## Refractive indices from the leakage of a silicon slab

### The loss law

A silicon film of thickness $h$ lies on an oxide of thickness $d$, above a silicon substrate. A semi-infinite oxide covers the film. All media are lossless and nonmagnetic; film and substrate have index $n_\mathrm{Si}$, and both oxides have index $n_\mathrm{ox}<n_\mathrm{Si}$. Fields vary as $e^{i(\beta z-\omega t)}$, and the power obeys $dP/dz=-\alpha P$. With $k_0=2\pi/\lambda$, define

$$\kappa^2=k_0^2n_\mathrm{Si}^2-\beta^2,\qquad \gamma^2=\beta^2-k_0^2n_\mathrm{ox}^2 .$$

For infinite $d$, the fundamental TE mode is $E_0\cos\kappa x$ in the film, with $x=0$ at its centre. Matching field and slope gives

$$\kappa\tan(\kappa h/2)=\gamma,\qquad 0<\kappa h/2<\pi/2 .$$

The squared field at each film surface is therefore $E_0^2\kappa^2/(\kappa^2+\gamma^2)$, and integration over all $x$ gives

$$P=\frac{\beta E_0^2h_\mathrm{eff}}{4\omega\mu_0},\qquad h_\mathrm{eff}=h+\frac2\gamma$$

per unit width. For finite $d$, the decaying oxide field meets a substrate in which the outgoing wave has transverse wavenumber $q=\kappa$. Matching there multiplies the incident amplitude by $t=2\gamma/(\gamma-iq)$. The downward flux is $q/(2\omega\mu_0)$ times the squared substrate field. Dividing it by $P$ gives, to leading order in $e^{-2\gamma d}$,

$$\alpha=Ce^{-2\gamma d},\qquad C=\frac{8\kappa^3\gamma^2}{\beta h_\mathrm{eff}(\kappa^2+\gamma^2)^2}.$$

### Problem

Let $h=$ 220 nm and $\lambda=$ 1550 nm. The following losses are made for this exercise, as a mode calculation would yield them, and are rounded to four significant figures.

| Oxide thickness (nm) | $\alpha$ (m$^{-1}$) |
|---|---|
| $d_1=$ 1000 | 7.238 × 10⁻³ |
| $d_2=$ 2000 | 1.645 × 10⁻¹¹ |

Infer $n_\mathrm{ox}$ and $n_\mathrm{Si}$, with bounds due to rounding. Treat the thicknesses and wavelength as exact.

### Solution

With $D=d_2-d_1$, the ratio of the losses gives

$$\gamma=\frac{\ln(\alpha_1/\alpha_2)}{2D},$$

which is 0.0099511 nm$^{-1}$. The left side of the mode condition increases with $\kappa$ on the stated interval, so its root is unique: $\kappa=$ 0.0080800 nm$^{-1}$. The prefactor $C=\alpha_1e^{2\gamma d_1}$ then fixes

$$\beta=\frac{8\kappa^3\gamma^2}{Ch_\mathrm{eff}(\kappa^2+\gamma^2)^2},$$

so $\beta/k_0=$ 2.8481. Finally,

$$n_\mathrm{ox}=\frac{\sqrt{\beta^2-\gamma^2}}{k_0},\qquad n_\mathrm{Si}=\frac{\sqrt{\beta^2+\kappa^2}}{k_0}.$$

### Error propagation

Let $\delta L_i=\delta\alpha_i/\alpha_i$. To first order,

$$\delta\gamma=\frac{\delta L_1-\delta L_2}{2D},\qquad \delta\ln C=\frac{d_2\delta L_1-d_1\delta L_2}{D}.$$

Differentiating the mode condition gives $\delta\kappa=s\,\delta\gamma$, where

$$s=\frac{2\kappa}{2\gamma+h(\kappa^2+\gamma^2)}.$$

Hence $\delta\ln\beta=G\,\delta\gamma-\delta\ln C$, with

$$G=\frac{3s}{\kappa}+\frac2\gamma+\frac{2}{\gamma^2h_\mathrm{eff}}-\frac{4(\kappa s+\gamma)}{\kappa^2+\gamma^2}.$$

For $j=\mathrm{ox},\mathrm{Si}$, set $M_j=\beta^2G+\eta_j$, with $\eta_\mathrm{ox}=-\gamma$ and $\eta_\mathrm{Si}=\kappa s$. Differentiating the index formulas yields

$$\delta n_j=\frac{(M_j-2\beta^2d_2)\,\delta L_1+(2\beta^2d_1-M_j)\,\delta L_2}{2Dk_0^2n_j}.$$

Rounding bounds $|\delta L_1|$ by 6.9 × 10⁻⁵ and $|\delta L_2|$ by 3.0 × 10⁻⁴. Adding the absolute contributions gives the first-order bounds:

- $n_\mathrm{ox}=$ 1.4440 ± 0.0025
- $n_\mathrm{Si}=$ 3.4763 ± 0.0010

The oxide index has the larger bound.

The bound on $n_\mathrm{ox}$ exceeds that on $n_\mathrm{Si}$ at every second oxide thickness $d_2$ plotted, and both fall as $d_2$ moves away from $d_1$. The curves hold $h=$ 220 nm, $\lambda=$ 1550 nm, $d_1=$ 1000 nm and the inferred indices fixed. The limits on $|\delta L_1|$ and $|\delta L_2|$ are also kept, at 6.9 × 10⁻⁵ and 3.0 × 10⁻⁴, so the plot shows the effect of thickness at constant relative precision of the losses.

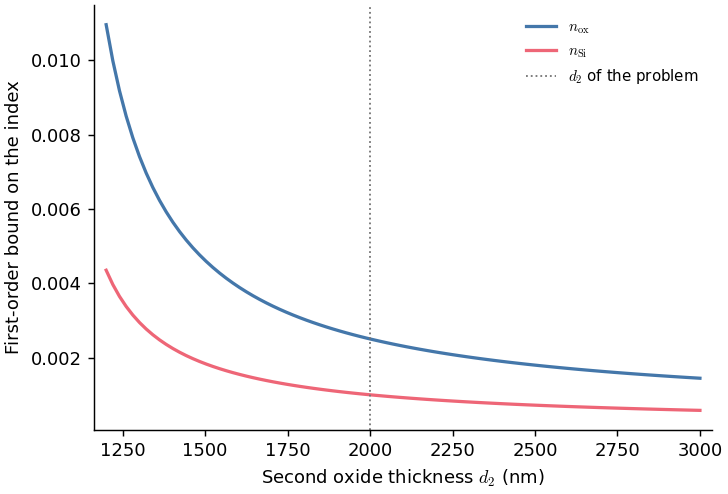

